\section{The pre-equilibrium assumption in ligand-inhibited copper deposition}

\subsection*{Where the assumption enters}

Consider copper deposition from the precursor CuXL $=$ Cu(hfac)(VTMS), where X is hexafluoroacetylacetonate (hfac) and L is vinyltrimethylsilane (VTMS). We model it by two steps on surface sites $*$:
\begin{align}
\mathrm{CuXL(g)} + * &\rightleftharpoons \mathrm{CuX(ads)} + \mathrm{L(g)}, \label{eq:step1}\\
2\,\mathrm{CuX(ads)} &\longrightarrow \mathrm{Cu} + \mathrm{CuX_2(g)} + 2\,*. \label{eq:step2}
\end{align}
The surface is isothermal and carries $N_s$ equivalent sites per unit area, which are renewed as the film grows. A fraction $\theta$ of them holds CuX. The adsorbates are randomly distributed and have no lateral interactions, no other species occupies sites, and step~\eqref{eq:step2} is irreversible. The partial pressures $P$ of the precursor and $P_L$ of the free ligand are those at the surface, so $P_L$ includes both the added ligand and that released by the reaction.

By mass action, step~\eqref{eq:step1} runs forward at the rate $k_1P(1-\theta)$ per unit area and backward at $k_{-1}P_L\theta$. Its equilibrium constant $K=k_1/k_{-1}$ is dimensionless. Step~\eqref{eq:step2} deposits $r=k\theta^2$ copper atoms per unit area and time and removes two adsorbates for each. With the abbreviations $a=k_1P$ and $b=k_{-1}P_L$, which like $k$ are fluxes, the site balance is
\begin{equation}
N_s\frac{d\theta}{dt}=a(1-\theta)-b\theta-2k\theta^2 . \label{eq:balance}
\end{equation}

The pre-equilibrium assumption consists in omitting the last term of Eq.~\eqref{eq:balance} when the steady coverage is calculated. Disproportionation is then taken to sample the adsorbed layer without depleting it, and the coverage and rate are
\begin{equation}
\theta_0=\frac{a}{a+b}=\frac{KP}{P_L+KP},\qquad
r_0=k\left(\frac{KP}{P_L+KP}\right)^2 . \label{eq:r0}
\end{equation}
At low coverage, $KP\ll P_L$, this becomes $r_0\simeq k(KP/P_L)^2$, second order in precursor and inverse second order in free ligand. We now drop the pre-equilibrium assumption and keep all the other premises.

\subsection*{The steady state with depletion}

The right side of Eq.~\eqref{eq:balance} is positive at $\theta=0$, negative at $\theta=1$ and decreasing in between, so there is one steady coverage and it is stable. Since $a=(a+b)\theta_0$, it satisfies
\begin{equation}
(a+b)(\theta_0-\theta)=2k\theta^2 . \label{eq:steady}
\end{equation}
Putting $\theta=y\theta_0$ and dividing by $a$ gives
\begin{equation}
1-y=\delta y^2,\qquad
\delta=\frac{2k\theta_0}{a+b}=\frac{2r_0}{k_1P}
=\frac{2kKP}{k_{-1}(P_L+KP)^2}. \label{eq:delta}
\end{equation}
The parameter $\delta$ compares two frequencies: $2k\theta_0/N_s$, at which an adsorbate is consumed, and $(a+b)/N_s$, at which step~\eqref{eq:step1} restores a disturbed coverage. Equivalently, it is the precursor consumption $2r_0$ demanded by Eq.~\eqref{eq:r0}, divided by the flux $k_1P$ that an empty surface adsorbs.

The positive root of Eq.~\eqref{eq:delta} is $y=2/(1+S)$ with $S=\sqrt{1+4\delta}$. Because $r/r_0=y^2$,
\begin{equation}
\frac{r}{r_0}=\frac{4}{\left(1+\sqrt{1+4\delta}\right)^2}
=1-2\delta+5\delta^2-\cdots . \label{eq:full}
\end{equation}
The closed form holds for every $\delta>0$; the series converges for $\delta<1/4$, the distance to the branch point of the square root. The rate law with its first correction is therefore
\begin{equation}
r\simeq k\left(\frac{KP}{P_L+KP}\right)^2
\left[1-\frac{4kKP}{k_{-1}(P_L+KP)^2}\right]. \label{eq:first}
\end{equation}
The correction lowers the rate. It also brings in a quantity absent from Eq.~\eqref{eq:r0}, the speed of the ligand exchange, through $k_{-1}$ at fixed $K$.

The first-order term is an upper bound as well. Define the fractional deficit $D=1-r/r_0$. Equation~\eqref{eq:delta} and $0<y<1$ give
\begin{equation}
D=(1-y)(1+y)=\delta y^2(1+y)<2\delta . \label{eq:bound}
\end{equation}
Since $\delta=2k\theta_0^2/(k_1P)$ falls as ligand is added, a sufficient condition for $D$ to stay below a tolerance $f$ is $2\delta\le f$, or
\begin{equation}
P_L\ge KP\left(\sqrt{\frac{4k}{f\,k_1P}}-1\right). \label{eq:threshold}
\end{equation}
In the opposite limit, $\delta\gg1$, we have $y^2\simeq1/\delta$ and $r\simeq k_1P/2$. Adsorption then limits the growth, and the ligand no longer inhibits it.

\subsection*{Reaction orders}

Define the orders $n_P=\partial\ln r/\partial\ln P$ and $n_L=\partial\ln r/\partial\ln P_L$, each at fixed temperature and fixed value of the other pressure. Differentiating the steady form of Eq.~\eqref{eq:balance} gives
\begin{equation}
(a+b+4k\theta)\,d\theta=(1-\theta)\,da-\theta\,db .
\end{equation}
The bracket on the left equals $(a+b)(1+2\delta y)=(a+b)S$. With $d\ln r=2\,d\theta/\theta$ and $1/y=(1+S)/2$ we obtain
\begin{equation}
n_P=1+\frac{1-2\theta_0}{S},\qquad
n_L=-\frac{2(1-\theta_0)}{S}. \label{eq:orders}
\end{equation}
For $\delta\to0$ these reduce to $\pm2(1-\theta_0)$. The orders $+2$ and $-2$ thus require two separate conditions, $\theta_0\ll1$ and $\delta\ll1$. The first does not imply the second, because $\delta/\theta_0^2=2k/(k_1P)$ can be large.

Saturation alone ($\delta\to0$) and depletion alone ($\theta_0\to0$) each bring the magnitudes of the orders below $2$, but the sum of the orders tells the two effects apart:
\begin{equation}
\sigma=n_P+n_L=1-\frac{1}{S}=2\delta+O(\delta^2). \label{eq:sum}
\end{equation}
Under pre-equilibrium $\sigma$ vanishes at any coverage, since $r_0$ depends on the pressures through their ratio. With depletion, raising both pressures by a common factor leaves $\theta_0$ unchanged, lowers $\delta$ and so raises the rate. Eliminating $S$ between Eqs.~\eqref{eq:full} and~\eqref{eq:sum} gives
\begin{equation}
\frac{r}{r_0}=\left[\frac{2(1-\sigma)}{2-\sigma}\right]^2 . \label{eq:invert}
\end{equation}
Within this mechanism the two orders at one operating point therefore determine the deficit without any knowledge of the rate constants, and to first order $D\simeq\sigma$.

\subsection*{Size of the correction with added VTMS}

For an ideal gas with a Maxwell distribution at the surface temperature $T$, the Hertz--Knudsen formula gives the incident precursor flux $Z$, and hence
\begin{equation}
k_1P=s_0Z,\qquad Z=\frac{P}{\sqrt{2\pi m k_BT}},\qquad
\delta=\frac{2r_0}{s_0Z}. \label{eq:flux}
\end{equation}
Here $m$ is the molecular mass and $s_0$ is the probability that a molecule striking a vacant site undergoes step~\eqref{eq:step1}.

Take Cu(hfac)(VTMS), with $m=370.8$~amu, at $T=450$~K and $P=10$~Pa, so that $Z=6.45 \times 10^{18}\ \mathrm{cm^{-2}\,s^{-1}}$. For the surface kinetics we assume the model values $s_0=0.01$, $K=0.5$ and $k=2 \times 10^{16}\ \mathrm{cm^{-2}\,s^{-1}}$. The numbers that follow belong to this model and are not measured properties of the precursor. They start from $k_1P=6.45 \times 10^{16}\ \mathrm{cm^{-2}\,s^{-1}}$, which gives $\delta=0.620\,\theta_0^2$. Equations~\eqref{eq:r0}, \eqref{eq:full} and~\eqref{eq:orders} then yield, at four VTMS pressures:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$P_L$ (Pa) & $\theta_0$ & $\delta$ & $2\delta$ (\%) & $D$ (\%) & $n_P$ & $n_L$\\
\hline
$2$ & $0.714$ & $0.316$ & $63.3$ & $36.3$ & $0.715$ & $-0.380$\\
$5$ & $0.500$ & $0.155$ & $31.0$ & $22.6$ & $1.000$ & $-0.786$\\
$20$ & $0.200$ & $0.0248$ & $4.96$ & $4.67$ & $1.572$ & $-1.526$\\
$100$ & $0.0476$ & $0.00141$ & $0.281$ & $0.280$ & $1.902$ & $-1.899$\\
\hline
\end{tabular}
\end{center}

In the first row $\delta$ exceeds $1/4$, so the series diverges and the closed form of Eq.~\eqref{eq:full} is needed. In the last two rows the first correction reproduces the deficit to better than a tenth of its value. At $P_L=20$~Pa, for example, the pre-equilibrium rate is $8.00 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}$, Eq.~\eqref{eq:first} gives $7.60 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}$, and the full steady state gives $7.63 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}$. By Eq.~\eqref{eq:threshold}, a VTMS pressure of $34.4$~Pa or more keeps the deficit below $2$\%.

These figures depend on the assumed $s_0$. Changing it at fixed $K$ and $k$ rescales both directions of step~\eqref{eq:step1}, so that $r_0$ is unchanged and $\delta\propto1/s_0$. At $P_L=20$~Pa the deficit is $0.493$\% for an assumed $s_0=0.1$ and $31.2$\% for an assumed $s_0=0.001$. For any $s_0$, Eq.~\eqref{eq:flux} shows that at fixed $P$ and $T$ the parameter $\delta$ is proportional to $r_0$. Added VTMS therefore reduces the first fractional correction by the same factor by which it reduces the pre-equilibrium rate, and at low coverage both fall as $P_L^{-2}$.

The bound $D<2\delta$ of Eq.~\eqref{eq:bound} is compared in the figure with the full deficit as VTMS is added, at $P=10$~Pa and $T=450$~K with the assumed $K$ and $k$. For $s_0=0.01$ the bound overestimates $D$ at low $P_L$ but merges with it at higher pressure, so that the threshold of Eq.~\eqref{eq:threshold}, 34.4~Pa, lies only just above the pressure at which $D$ crosses the tolerance of 2\%. The curves for $s_0=0.001$ and $s_0=0.1$ approach the same $P_L^{-2}$ decline and show that the slower the ligand exchange, the more VTMS is needed for pre-equilibrium to hold.

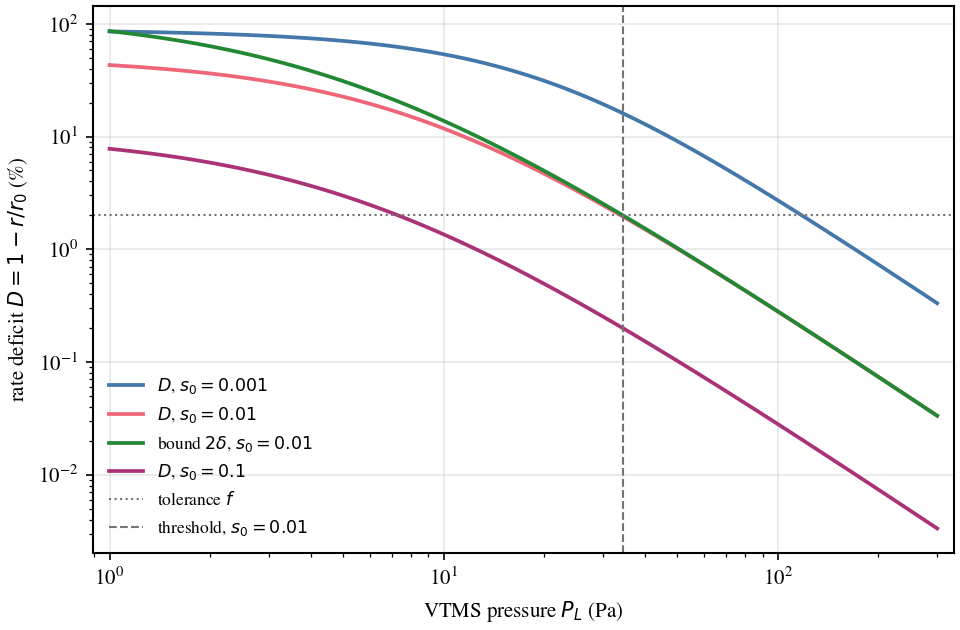

